\section*{Margin comments on the bridging angle of a planar ring}

\paragraph{The line under comment.}
A ring in a model silicon dioxide network is called $n$-membered if it contains $n$ silicon atoms, joined by $n$ bridging oxygen atoms. Let the ring be planar, let every Si--O bond in it have the length $b$, let every O--Si--O angle inside the ring be $\phi$, and let every Si--O--Si angle, measured through the interior of the ring, be $\theta$. Then
\begin{equation}
\theta = 2\pi\left(1-\frac{1}{n}\right)-\phi .
\label{ring}
\end{equation}
Formulas take angles in radians; values are quoted in degrees. The reference ring has $n=3$ and $\phi_0=105^\circ$, which gives $\theta_0=135.0^\circ$.

\paragraph{Beside ``$n$-membered'': which polygon is it?}
The polygon has $2n$ corners, because the oxygen atoms are corners too. The interior angles of a simple polygon with $N$ corners add up to $(N-2)\pi$. With $N=2n$,
\begin{equation}
n\phi+n\theta=(2n-2)\pi ,
\end{equation}
and division by $n$ gives (\ref{ring}). No bond length enters. If the angles differ from corner to corner, the same sum fixes their means:
\begin{equation}
\bar\theta = 2\pi\left(1-\frac{1}{n}\right)-\bar\phi .
\label{mean}
\end{equation}

\paragraph{Beside ``let the ring be planar'': does such a ring close?}
The angle sum is a necessary condition, so closure needs its own argument. Draw the triangle formed by the ring centre, a silicon atom and a neighbouring oxygen atom. Give it the angles $\pi/n$ at the centre, $\phi/2$ at silicon and $\theta/2$ at oxygen. These add up to $\pi$ precisely when (\ref{ring}) holds. The law of sines then gives the distances from the centre,
\begin{equation}
R_{\mathrm{Si}}=b\,\frac{\sin(\theta/2)}{\sin(\pi/n)},\qquad
R_{\mathrm{O}}=b\,\frac{\sin(\phi/2)}{\sin(\pi/n)} .
\label{radii}
\end{equation}
Both are positive for $0<\phi<2\pi(1-1/n)$. Reflecting the triangle in its sides through the centre, again and again, produces $2n$ triangles that fill one full turn. Their outer sides form the closed ring, and since each triangle occupies its own sector, no two bonds cross.

\paragraph{Beside ``through the interior'': is $\theta$ the bond angle?}
The angle $\beta$ between two bonds lies between $0$ and $\pi$, whereas an interior angle can exceed $\pi$. Hence
\begin{equation}
\beta=\theta \quad (\theta\le\pi),\qquad
\beta=2\pi-\theta=\phi+\frac{2\pi}{n}\quad(\theta>\pi).
\label{fold}
\end{equation}
In the second case the oxygen corner points into the ring. By (\ref{ring}) this happens when $\phi<\pi(1-2/n)$.

\paragraph{Beside ``$\phi$'': the regular tetrahedron as a special value.}
For a regular tetrahedron $\phi_t=\arccos(-1/3)$, which is $109.5^\circ$. Equation (\ref{ring}) then gives $70.5^\circ$, $130.5^\circ$ and $160.5^\circ$ for $n=2$, 3 and 4. The reference ring has a smaller $\phi$ than this, so its bridges are wider than those of the regular three-membered ring.

\subsection*{Question: how does the bridge respond?}

Start from the reference ring and make one change at a time. Predict the sign and size of the change in the Si--O--Si angle when

(a) all three O--Si--O angles relax to $\phi_t$;

(b) one O--Si--O angle opens by $\delta=5^\circ$ and the other two stay at $\phi_0$;

(c) the ring size becomes 2, 4, 5 or 6 at fixed $\phi_0$;

(d) all bonds lengthen by $2\,\%$ at fixed $\phi_0$;

(e) the plane of the oxygen atoms is lifted above the plane of the silicon atoms by $h=0.1\,b$, at fixed $b$ and $\phi_0$.

The ring stays planar in (a) to (d), and the bonds stay equal throughout. The changes are imposed on the geometry; no energy enters.

\paragraph{(a) All silicon corners open.}
\emph{Reasoning.} The angle sum is fixed. There are as many oxygen corners as silicon corners, so each bridge loses what each silicon corner gains. The bridge closes, one degree for one degree.

\emph{Calculation.} From (\ref{ring}) at fixed $n$,
\begin{equation}
\Delta\theta=-(\phi_t-\phi_0)=-4.47^\circ ,
\end{equation}
so the bridge ends at $130.5^\circ$.

\paragraph{(b) One silicon corner opens.}
\emph{Reasoning.} By (\ref{mean}) the mean bridge closes by $\delta/3$. The three bridges do not share this equally. The opened corner pushes its two oxygen neighbours apart. In the triangle of the three oxygen atoms one side grows while the other two keep their lengths, so the angle opposite the longer side grows. That angle belongs to the far oxygen atom, the one not bonded to the opened silicon atom. The adjoining silicon corners are unchanged, so the far bridge opens. The two near bridges must then close by more than $\delta/2$ each, to bring the sum down by $\delta$.

\emph{Calculation.} Two oxygen atoms on a silicon atom with angle $\phi_i$ are $2b\sin(\phi_i/2)$ apart. The isosceles triangle O--Si--O has base angles $(\pi-\phi_i)/2$ and lies outside the oxygen triangle. Let $A$ be the angle of the oxygen triangle at the far atom. Halving this isosceles triangle gives
\begin{equation}
\sin\frac{A}{2}=\frac{\sin[(\phi_0+\delta)/2]}{2\sin(\phi_0/2)} .
\end{equation}
Each bridge is an angle of the oxygen triangle plus the two base angles beside it:
\begin{equation}
\theta_{\mathrm{far}}=A+\pi-\phi_0,\qquad
\theta_{\mathrm{near}}=\frac{\pi-A}{2}+\pi-\phi_0-\frac{\delta}{2} .
\label{farnear}
\end{equation}
For $\delta=0$ the oxygen triangle is equilateral, $A=\pi/3$, and both expressions return $\theta_0$. Differentiation at $\delta=0$ gives the slopes
\begin{equation}
\frac{d\theta_{\mathrm{far}}}{d\delta}=\frac{\cot(\phi_0/2)}{\sqrt3}=0.443,\qquad
\frac{d\theta_{\mathrm{near}}}{d\delta}=-\frac12\left[1+\frac{\cot(\phi_0/2)}{\sqrt3}\right]=-0.722.
\end{equation}
For the full change $\delta$, (\ref{farnear}) gives $2.16^\circ$ at the far bridge and $-3.58^\circ$ at each near bridge. The mean changes by $-1.67^\circ$, as (\ref{mean}) requires. A rule for the mean therefore does not give the sign for each bridge.

\paragraph{(c) The ring changes size.}
\emph{Reasoning.} Going once round the ring takes a total turn of $2\pi$. In a larger ring each pair of corners supplies a smaller share, $2\pi/n$, of this turn. At fixed $\phi$ the oxygen corner bends less, and $\theta$ rises with $n$. Once $\theta$ has passed $\pi$, the oxygen corner bends inward, and a further rise of $\theta$ lowers the bond angle $\beta$.

\emph{Calculation.} Relative to the three-membered ring,
\begin{equation}
\Delta\theta=2\pi\left(\frac13-\frac1n\right).
\end{equation}
With (\ref{fold}) the values in degrees are:

\begin{center}
\begin{tabular}{cccc}
$n$ & interior angle $\theta$ & bond angle $\beta$ & change in $\beta$\\
\hline
2 & $75.0$ & $75.0$ & $-60.0$\\
3 & $135.0$ & $135.0$ & 0\\
4 & $165.0$ & $165.0$ & $30.0$\\
5 & $183.0$ & $177.0$ & $42.0$\\
6 & $195.0$ & $165.0$ & $30.0$
\end{tabular}
\end{center}

The rings with $n=4$ and $n=6$ have the same bond angle: one bends outward at oxygen, the other inward by the same amount. The bond angle is largest at $n=5$, because from there on $\beta=\phi_0+2\pi/n$ falls with $n$.

\paragraph{(d) All bonds lengthen.}
\emph{Reasoning.} A common factor in all lengths changes the scale of the ring and leaves its shape alone. The bridge angle does not respond. The distance between neighbouring silicon atoms does, in proportion to $b$.

\emph{Calculation.} Equation (\ref{ring}) contains no length, so $\Delta\theta=0$. The two bonds at an oxygen atom span the silicon--silicon distance
\begin{equation}
d=2b\sin\frac{\theta}{2}=1.85\,b ,
\label{span}
\end{equation}
which grows by $2\,\%$. In change (a) the roles are reversed: $b$ is fixed, the angle closes, and (\ref{span}) makes $d$ shrink by $1.7\,\%$.

\paragraph{(e) The ring puckers.}
\emph{Reasoning.} Lifting the oxygen plane by $h$ or lowering it by $h$ gives mirror images with equal angles. The response is therefore even in $h$ and starts with $h^2$. For its sign, note that fixed $b$ and $\phi_0$ fix the oxygen--oxygen distance and with it $R_{\mathrm{O}}$. A tilted bond has a shorter projection on the plane. Each silicon atom must then move towards the axis to stay bonded. The silicon atoms approach one another, and the bridge closes.

\emph{Calculation.} Put $u=h/b$, $p=\sin(\phi_0/2)$, $c=\cos(\phi_0/2)$ and $s=\sin(\theta/2)$. The silicon and oxygen atoms form equilateral triangles of sides $2bs$ and $2bp$, so $R_{\mathrm{Si}}=2bs/\sqrt3$ and $R_{\mathrm{O}}=2bp/\sqrt3$. Neighbours are $\pi/3$ apart in polar angle, and the bond length requires
\begin{equation}
b^2=R_{\mathrm{Si}}^2+R_{\mathrm{O}}^2-R_{\mathrm{Si}}R_{\mathrm{O}}+h^2 .
\end{equation}
Dividing by $b^2$ leaves a quadratic equation for $s$,
\begin{equation}
s^2-ps+p^2-\frac34(1-u^2)=0 ,
\end{equation}
with the roots $[p\pm\sqrt{3(c^2-u^2)}]/2$. For $3(c^2-u^2)>p^2$, which holds here, the lower root is negative and is discarded. Thus
\begin{equation}
\sin\frac{\theta}{2}=\frac{p+\sqrt{3(c^2-u^2)}}{2} .
\label{pucker}
\end{equation}
At $u=0$ the right-hand side is $\sin(\phi_0/2+\pi/3)=\sin(2\pi/3-\phi_0/2)$, in agreement with (\ref{ring}). Expanding the root for small $u$ gives $\Delta s=-\sqrt3\,u^2/(4c)$, and $\Delta\theta=2\Delta s/\cos(\theta_0/2)$ then yields, to lowest order,
\begin{equation}
\Delta\theta=-\frac{\sqrt3\,u^2}{2\cos(\phi_0/2)\cos(\theta_0/2)} .
\end{equation}
This estimate is $-2.13^\circ$; the full expression (\ref{pucker}) gives $-2.10^\circ$.

\paragraph{Beside (a) and (e): can the bridge angle tell them apart?}
Both changes close all three bridges equally. Solving (\ref{pucker}) for the lift that produces a chosen bridge angle $\theta$ gives
\begin{equation}
u=\sqrt{c^2-\frac{(2\sin(\theta/2)-p)^2}{3}} .
\end{equation}
Inserting the final angle of (a) gives $h=0.147\,b$. A puckered ring with the compressed angle $\phi_0$ and a planar ring with the regular angle $\phi_t$ then have the same Si--O--Si angle. Equation (\ref{ring}) can thus be inverted to find $\phi$ from $\theta$ once planarity has been established separately.

The plot below shows the Si--O--Si angle of the puckered three-membered ring against the lift $h/b$, at fixed $b$ and $\phi_0=105^\circ$, together with the angle of the planar ring with $\phi_t$. The full curve meets the planar value at $h=0.147\,b$, where the bridge angle alone cannot tell the two rings apart. The lowest-order estimate follows the full curve at small lift and increasingly overstates the closing as the lift grows.

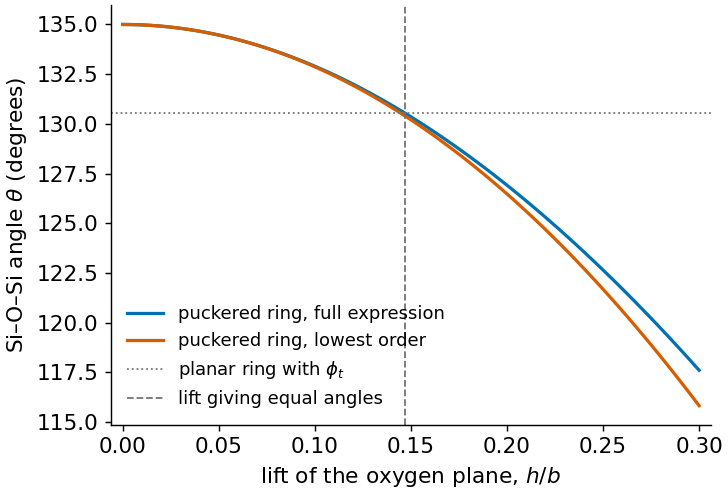

